\section*{Transport cross sections from phase shifts}

Electrons drifting through a process gas such as CH$_4$ gain momentum from the field and lose it in collisions. A collision that barely deflects the electron costs it little forward momentum, and one that sends it backwards costs it twice what it had. Drift therefore calls for a cross section weighted by deflection. This tutorial expresses two such weighted cross sections through phase shifts, proves both formulas in two ways, and applies them to a model gas.

\subsection*{Conventions and result}

An electron of wave number $k$ meets a fixed, spherically symmetric scatterer. Spin plays no part and the collision is elastic. Far from the scatterer the wave function is
\begin{equation}
\psi \to e^{ikz}+f(\theta)\,\frac{e^{ikr}}{r},\qquad d\sigma=|f(\theta)|^2\,d\Omega ,
\end{equation}
where $\theta$ is the deflection angle. With real phase shifts $\delta_l$, set
\begin{equation}
S_l=e^{2i\delta_l},\qquad t_l=\frac{S_l-1}{2i}=e^{i\delta_l}\sin\delta_l .
\label{eq:t}
\end{equation}
The partial-wave expansion of the amplitude is
\begin{equation}
f(\theta)=\frac1k\sum_{l=0}^{\infty}(2l+1)\,t_l\,P_l(\cos\theta).
\label{eq:f}
\end{equation}
The potential is taken to be such that
\begin{equation}
\sum_{l=0}^{\infty}(2l+1)|t_l|^2<\infty ,
\label{eq:conv}
\end{equation}
which makes the total cross section finite. The two transport cross sections are
\begin{equation}
\sigma_m=\int(1-\cos\theta)\,d\sigma,\qquad
\sigma_v=\int\sin^2\theta\,d\sigma .
\end{equation}
The first is called the momentum-transfer cross section, the second the viscosity cross section. The result to be proved is
\begin{equation}
\sigma_m=\frac{4\pi}{k^2}\sum_{l=0}^{\infty}(l+1)\sin^2(\delta_l-\delta_{l+1}),
\label{eq:m}
\end{equation}
\begin{equation}
\sigma_v=\frac{4\pi}{k^2}\sum_{l=0}^{\infty}w_l\,\sin^2(\delta_l-\delta_{l+2}),
\qquad w_l=\frac{(l+1)(l+2)}{2l+3}.
\label{eq:v}
\end{equation}

The weights have a direct kinetic meaning. Let the scatterers have number density $N$ and random positions, and let $\vartheta$ be the angle between an electron's velocity and a fixed axis. A collision turns the velocity by $\theta$ with uniformly distributed azimuth. By the addition theorem for Legendre polynomials, the mean of $P_L(\cos\vartheta)$ after the collision is $P_L(\cos\theta)$ times its value before. At speed $v$ the $L$-th angular moment therefore decays at the rate
\begin{equation}
\nu_L=Nv\int\bigl[1-P_L(\cos\theta)\bigr]d\sigma,\qquad
\nu_1=Nv\,\sigma_m,\quad \nu_2=\tfrac32Nv\,\sigma_v ,
\label{eq:nu}
\end{equation}
because $1-P_2(\cos\theta)=\tfrac32\sin^2\theta$. The first moment is the directed motion, so $\sigma_m$ controls drift. The second moment describes a stretched or flattened velocity distribution, and $\sigma_v$ controls its relaxation.

\subsection*{Route one: Legendre integrals}

This route squares the amplitude, integrates term by term and collects the terms into squares of differences.

\textbf{Step 1: reduce the angular integral to coefficients.} Put $x=\cos\theta$ and let $g(x)$ be a real, bounded weight. Inserting \eqref{eq:f} in $\int g\,|f|^2d\Omega$, with $d\Omega\to2\pi\,dx$, gives
\begin{equation}
\sigma_g=\frac{4\pi}{k^2}\sum_{l,l'}G_{ll'}\,t_l\,t_{l'}^{*},\qquad
G_{ll'}=\frac{(2l+1)(2l'+1)}{2}\int_{-1}^{1}g\,P_lP_{l'}\,dx .
\label{eq:G}
\end{equation}
By \eqref{eq:conv} the partial sums of $f$ converge in mean square, and a bounded weight preserves that convergence. The integral is thus the limit of the integrals of the partial sums.

\textbf{Step 2: find the coefficients.} Two properties of Legendre polynomials suffice:
\begin{equation}
\int_{-1}^{1}P_lP_{l'}\,dx=\frac{2\,\delta_{ll'}}{2l+1},\qquad
(2l+1)\,xP_l=(l+1)P_{l+1}+l\,P_{l-1}.
\label{eq:leg}
\end{equation}
For $g=1$ they give $G_{ll}=2l+1$ and zero elsewhere. For $g=x$ the recurrence links neighbouring orders, and
\begin{equation}
G_{l,l+1}=\frac{(2l+1)(2l+3)}{2}\cdot\frac{l+1}{2l+1}\cdot\frac{2}{2l+3}=l+1 .
\end{equation}
For $g=x^2$, read the integrand as the product of $xP_l$ and $xP_{l'}$ and expand each factor. The diagonal coefficient is
\begin{equation}
G_{ll}=\frac{(l+1)^2}{2l+3}+\frac{l^2}{2l-1}.
\end{equation}
The coefficient two orders apart comes from the shared polynomial $P_{l+1}$:
\begin{equation}
G_{l,l+2}=\frac{(l+1)(l+2)}{2l+3}=w_l .
\end{equation}
All other coefficients vanish, apart from those obtained by exchanging the two indices.

\textbf{Step 3: complete the squares for $\sigma_m$.} The weight $1-x$ has diagonal coefficient $2l+1=(l+1)+l$ and neighbour coefficient $-(l+1)$. In the diagonal sum, shift the index of the part with factor $l$:
\begin{equation}
\sum_{l\ge0}(2l+1)|t_l|^2=\sum_{l\ge0}(l+1)\bigl(|t_l|^2+|t_{l+1}|^2\bigr).
\end{equation}
Both parts have non-negative terms and finite sums, so the split is allowed. The two neighbour terms add up to $-2(l+1)\,\mathrm{Re}(t_lt_{l+1}^{*})$, and hence
\begin{equation}
\sigma_m=\frac{4\pi}{k^2}\sum_{l\ge0}(l+1)\,|t_l-t_{l+1}|^2 .
\label{eq:mt}
\end{equation}

\textbf{Step 4: complete the squares for $\sigma_v$.} The weight $1-x^2$ has the coefficient $-w_l$ two orders apart. Its diagonal coefficient splits in the same manner. From
\begin{equation}
w_l+\frac{(l+1)^2}{2l+3}=l+1,\qquad
\frac{l(l-1)}{2l-1}+\frac{l^2}{2l-1}=l
\end{equation}
it follows, by adding the two equations, that
\begin{equation}
2l+1-\frac{(l+1)^2}{2l+3}-\frac{l^2}{2l-1}=w_l+w_{l-2},
\end{equation}
where $w_{l-2}=l(l-1)/(2l-1)$ vanishes for $l=0$ and $l=1$. An index shift by two then gives
\begin{equation}
\sigma_v=\frac{4\pi}{k^2}\sum_{l\ge0}w_l\,|t_l-t_{l+2}|^2 .
\label{eq:vt}
\end{equation}

\textbf{Step 5: insert the phase shifts.} By \eqref{eq:t},
\begin{equation}
|t_l-t_j|^2=\tfrac14\bigl|e^{2i\delta_l}-e^{2i\delta_j}\bigr|^2=\sin^2(\delta_l-\delta_j).
\label{eq:sin}
\end{equation}
With $j=l+1$ in \eqref{eq:mt} and $j=l+2$ in \eqref{eq:vt}, the results \eqref{eq:m} and \eqref{eq:v} follow.

\subsection*{Route two: commutators on the sphere of directions}

This route treats scattering as an operator that changes directions. It uses neither the Legendre recurrence nor an integral over a product of Legendre polynomials. The weights $l+1$ and $w_l$ come from a sum rule.

\textbf{Step 1: write scattering as an operator.} Let $S$ act on functions of the unit vector $\hat n$ and multiply each spherical harmonic $Y_{lm}$ by $S_l$. The addition theorem for spherical harmonics turns \eqref{eq:f} into the kernel of $T=S-1$:
\begin{equation}
T(\hat n,\hat n')=\sum_{l}(S_l-1)\frac{2l+1}{4\pi}P_l(\hat n\cdot\hat n')
=\frac{ik}{2\pi}\,f(\hat n,\hat n').
\label{eq:kernel}
\end{equation}
Here $\hat n'$ is the incoming and $\hat n$ the outgoing direction.

\textbf{Step 2: choose functions that measure the change of direction.} Take two sets of real functions $g_\alpha(\hat n)$:
\begin{equation}
L=1:\ g_i=n_i;\qquad
L=2:\ g_{ij}=n_in_j-\tfrac13\delta_{ij}.
\end{equation}
The index $\alpha$ runs over $i$ in the first set and over all ordered pairs $ij$ in the second. Each function is a combination of harmonics of degree $L$. The sum $c=\sum_\alpha g_\alpha^2$ is constant, with $c=1$ for $L=1$ and $c=\tfrac23$ for $L=2$. With $\cos\theta=\hat n\cdot\hat n'$, direct multiplication gives
\begin{equation}
\sum_\alpha\bigl[g_\alpha(\hat n)-g_\alpha(\hat n')\bigr]^2=
\begin{cases}2(1-\cos\theta),&L=1,\\ 2\sin^2\theta,&L=2.\end{cases}
\label{eq:dist}
\end{equation}
These are twice the required weights.

\textbf{Step 3: evaluate a trace in the direction basis.} The unit operator commutes with $g_\alpha$, so $[g_\alpha,S]=[g_\alpha,T]$. The kernel of this commutator is $[g_\alpha(\hat n)-g_\alpha(\hat n')]\,T(\hat n,\hat n')$. Integrate its squared modulus over both directions. The integral over $\hat n$ gives twice the transport cross section, and the remaining integral over $\hat n'$ gives $4\pi$:
\begin{equation}
\sum_\alpha\mathrm{Tr}\,[g_\alpha,S]^\dagger[g_\alpha,S]
=\frac{k^2}{4\pi^2}\cdot4\pi\cdot2\sigma_g=\frac{2k^2}{\pi}\,\sigma_g ,
\label{eq:trace1}
\end{equation}
with $\sigma_g=\sigma_m$ for $L=1$ and $\sigma_g=\sigma_v$ for $L=2$. Condition \eqref{eq:conv} makes $T$ a Hilbert--Schmidt operator, that is, one with finite $\mathrm{Tr}\,T^\dagger T$. Since the $g_\alpha$ are bounded, the trace in \eqref{eq:trace1} is finite and has the same value in every orthonormal basis.

\textbf{Step 4: evaluate it in the angular-momentum basis.} There $S$ is diagonal, and a matrix element of the commutator is $(S_l-S_{l'})\langle l'm'|g_\alpha|lm\rangle$. With $|S_l-S_{l'}|^2=4\sin^2(\delta_l-\delta_{l'})$, the trace equals
\begin{equation}
4\sum_{l,l'}B_{ll'}\sin^2(\delta_l-\delta_{l'}),\qquad
B_{ll'}=\sum_{\alpha,m,m'}\bigl|\langle l'm'|g_\alpha|lm\rangle\bigr|^2 .
\label{eq:trace2}
\end{equation}
The functions $g_\alpha$ are real, so $B_{ll'}=B_{l'l}$.

\textbf{Step 5: find which orders are linked.} A harmonic of degree $l$ is the restriction to the sphere of a homogeneous polynomial of degree $l$. Multiplication by $g_\alpha$ gives a homogeneous polynomial of degree $l+L$, after $\tfrac13\delta_{ij}$ has been written as $\tfrac13r^2\delta_{ij}$. On the sphere it contains harmonics of degrees $l+L,\,l+L-2,\dots$ down to zero or one. The symmetry of $B_{ll'}$ also demands $l\le l'+L$. Hence $l'=l\pm1$ for $L=1$, and $l'=l$ or $l'=l\pm2$ for $L=2$. The terms with $l'=l$ drop out of \eqref{eq:trace2}, because their phase difference is zero.

\textbf{Step 6: derive a sum rule for the strengths.} Let $\Lambda=-\nabla^2$ on the unit sphere, with eigenvalues $\lambda_l=l(l+1)$. For a real function $g$ the product rule gives
\begin{equation}
[g,[\Lambda,g]]=2|\nabla g|^2 .
\label{eq:dc}
\end{equation}
Its diagonal element in the state $|lm\rangle$ is $2\sum_{l'm'}(\lambda_{l'}-\lambda_l)|\langle l'm'|g|lm\rangle|^2$. To sum the right side over $\alpha$, apply $\nabla^2$ to the constant $\sum_\alpha g_\alpha^2$. The result must vanish, so
\begin{equation}
\sum_\alpha|\nabla g_\alpha|^2=-\sum_\alpha g_\alpha\nabla^2g_\alpha=L(L+1)\,c .
\end{equation}
Summing over the $2l+1$ values of $m$ as well yields
\begin{equation}
\sum_{l'}(\lambda_{l'}-\lambda_l)\,B_{ll'}=L(L+1)\,c\,(2l+1).
\label{eq:sumrule}
\end{equation}

\textbf{Step 7: solve it.} For $L=1$ write $a_l=B_{l,l+1}$. The eigenvalue differences are $2(l+1)$ upwards and $-2l$ downwards, and \eqref{eq:sumrule} becomes
\begin{equation}
(l+1)a_l-l\,a_{l-1}=2l+1 .
\end{equation}
At $l=0$ this gives $a_0=1$. Adding the equations from $0$ to $l$ gives $(l+1)a_l=(l+1)^2$, so $a_l=l+1$.

For $L=2$ write $b_l=B_{l,l+2}$. The differences are $4l+6$ upwards and $-(4l-2)$ downwards, and the term $l'=l$ has zero weight. Division by two leaves
\begin{equation}
(2l+3)b_l-(2l-1)b_{l-2}=2(2l+1).
\end{equation}
The combination $C_l=(2l+3)b_l$ obeys $C_l-C_{l-2}=4l+2$. There is no downward term for $l=0$ or $l=1$, so $C_0=2$ and $C_1=6$. Since $(l+1)(l+2)-(l-1)l=4l+2$, induction gives $C_l=(l+1)(l+2)$, and therefore $b_l=w_l$.

\textbf{Step 8: equate the two traces.} Each linked pair of orders occurs twice in \eqref{eq:trace2}. For $L=1$,
\begin{equation}
\frac{2k^2}{\pi}\,\sigma_m=8\sum_{l\ge0}(l+1)\sin^2(\delta_l-\delta_{l+1}),
\end{equation}
which is \eqref{eq:m}. For $L=2$ the same equation holds with $\sigma_v$, $w_l$ and $\delta_{l+2}$, which is \eqref{eq:v}.

\subsection*{What each route assumes}

\textbf{Both routes} assume a fixed scatterer, a spinless amplitude of the form \eqref{eq:f} and the convergence condition \eqref{eq:conv}. Real phase shifts enter where the difference $S_l-S_j$ is turned into a sine. If inelastic channels remove electrons from the elastic one, so that $|S_l|<1$, the preceding steps stand with $t_l=(S_l-1)/2i$. The elastic part then has
\begin{equation}
\sigma_m=\frac{\pi}{k^2}\sum_{l\ge0}(l+1)|S_l-S_{l+1}|^2 ,
\end{equation}
and the corresponding form with $w_l$ and $S_{l+2}$ holds for $\sigma_v$.

\textbf{Route one} assumes in addition the orthogonality and the recurrence in \eqref{eq:leg}. It uses spherical symmetry from its first line, because it starts from an amplitude that depends on $\theta$ alone. It works at a single incoming direction and needs no operator theory.

\textbf{Route two} assumes that the trace may be taken in either basis, which the Hilbert--Schmidt property secures. It also uses the spectrum of $\Lambda$ and the polynomial form of the harmonics. Its Step 3 extends to a scatterer without spherical symmetry. Define $f(\hat n,\hat n')$ by $T=(ik/2\pi)f$ and keep $\mathrm{Tr}\,T^\dagger T$ finite. Equation \eqref{eq:trace1} then holds with $\sigma_g$ replaced by its mean over incoming directions. Step 4 does require spherical symmetry, since it takes $S$ as diagonal in $l$ and $m$ and independent of $m$.

\subsection*{Use: drift in a model of a methane feed}

Replace each CH$_4$ molecule by a fixed impenetrable sphere of assumed radius $a=$ 0.1 nm. The numbers below belong to this model. The radial function $\cos\delta_l\,j_l(kr)-\sin\delta_l\,y_l(kr)$ must vanish at $r=a$, so $\tan\delta_l=j_l(z)/y_l(z)$ with $z=ka$. It follows that
\begin{equation}
\sin^2(\delta_l-\delta_{j})=\frac{(j_ly_{j}-j_{j}y_l)^2}{(j_l^2+y_l^2)(j_{j}^2+y_{j}^2)} .
\end{equation}
The recurrence of the spherical Bessel functions gives $j_ly_{l+1}-j_{l+1}y_l=-1/z^2$ and $j_ly_{l+2}-j_{l+2}y_l=-(2l+3)/z^3$. With $q=z^2$ and the polynomials $A_l(q)=q^{l+1}(j_l^2+y_l^2)$, which begin with $A_0=1$, $A_1=1+q$ and $A_2=9+3q+q^2$, the results become
\begin{equation}
\sigma_m=4\pi a^2\sum_{l\ge0}\frac{(l+1)\,q^{2l}}{A_lA_{l+1}},\quad
\sigma_v=4\pi a^2\sum_{l\ge0}\frac{(l+1)(l+2)(2l+3)\,q^{2l}}{A_lA_{l+2}} .
\label{eq:hs}
\end{equation}
The sums are cut so that no order above $l=4$ appears. At an electron energy of 5 eV they give $\sigma_m=$ 6.74 \AA$^2$ and $\sigma_v=$ 6.11 \AA$^2$. The total cross section of the same spheres is 10.4 \AA$^2$. It exceeds $\sigma_m$, so using it in \eqref{eq:nu} would overstate the momentum loss at this energy.

The cross sections of the model spheres, total, $\sigma_m$ and $\sigma_v$, are plotted against electron energy for the fixed radius $a=$ 0.1 nm. The total cross section and $\sigma_m$ nearly coincide at the lowest energies and separate as the energy rises, because $\sigma_m$ falls faster. Over the whole range shown, $\sigma_v$ stays below $\sigma_m$.

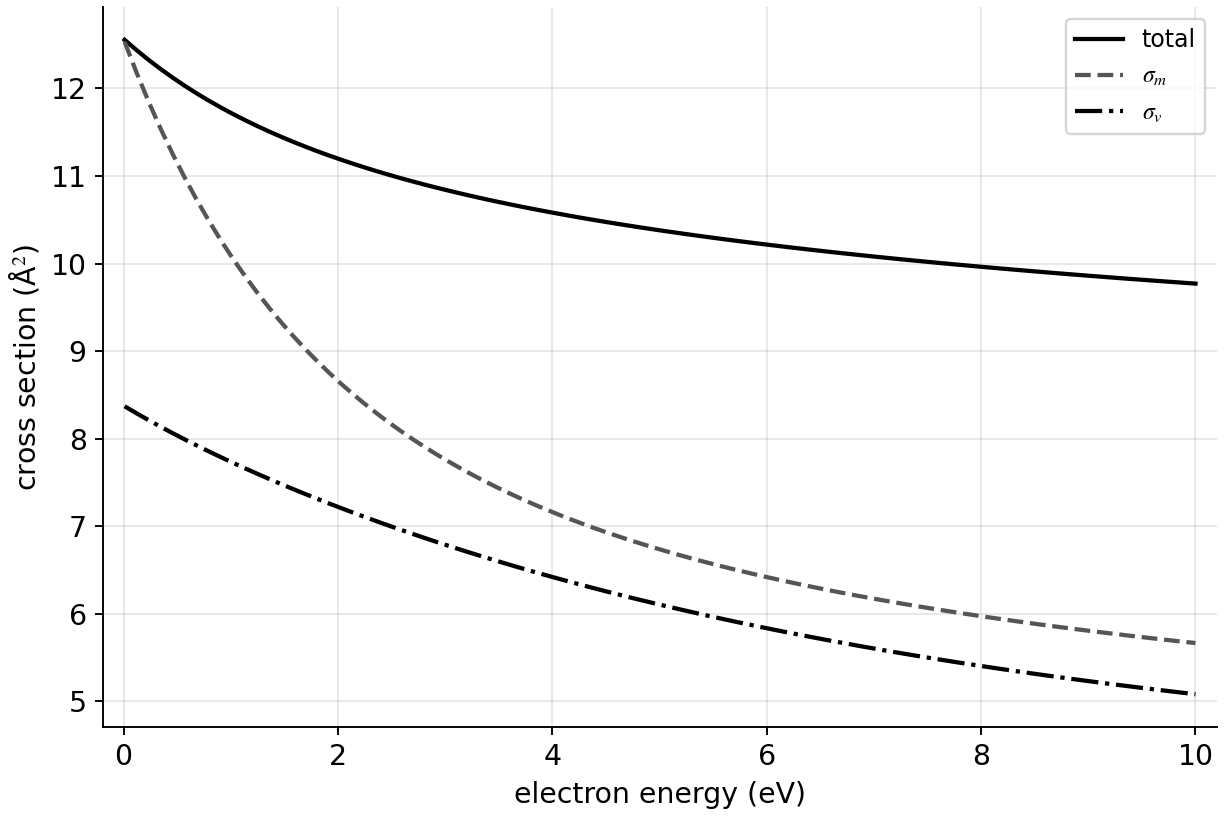

For the drift velocity, let a weak uniform field exert the force $F=eE$ along the axis. Write the steady velocity distribution as $f_0(v)+f_1(v)\cos\vartheta$, with $\int f_0\,d^3v=1$. To first order in $F$, the Boltzmann equation and \eqref{eq:nu} give
\begin{equation}
\frac{F}{m}\frac{df_0}{dv}=-Nv\,\sigma_m f_1 .
\end{equation}
Take $f_0$ as Maxwellian with thermal energy $\Theta$, so that $df_0/dv=-mvf_0/\Theta$ and $f_1=Ff_0/(N\Theta\sigma_m)$. The drift velocity is $\frac{4\pi}{3}\int v^3f_1\,dv$. With $u=mv^2/2\Theta$ the mobility, drift velocity divided by field, is
\begin{equation}
\mu=\frac{e}{3N\Theta}\sqrt{\frac{8\Theta}{\pi m}}\int_0^\infty\frac{u\,e^{-u}}{\sigma_m(u\Theta)}\,du ,
\label{eq:mu}
\end{equation}
where $\sigma_m$ is taken at the energy $u\Theta$.

Let the gas be ideal, at 100 Pa and 300 K, and let the electrons have an assumed thermal energy $\Theta=$ 1 eV. Equations \eqref{eq:hs} and \eqref{eq:mu} give $\mu=$ 104 m$^2$/(V\,s). Leaving out the term $l=3$ of $\sigma_m$ changes this by a relative amount below 0.001. In a field of 10 V/m the drift speed is 1040 m/s, while the mean thermal speed is 669 km/s. At fixed temperature and $\Theta$, doubling the gas pressure doubles $N$ and halves the drift speed.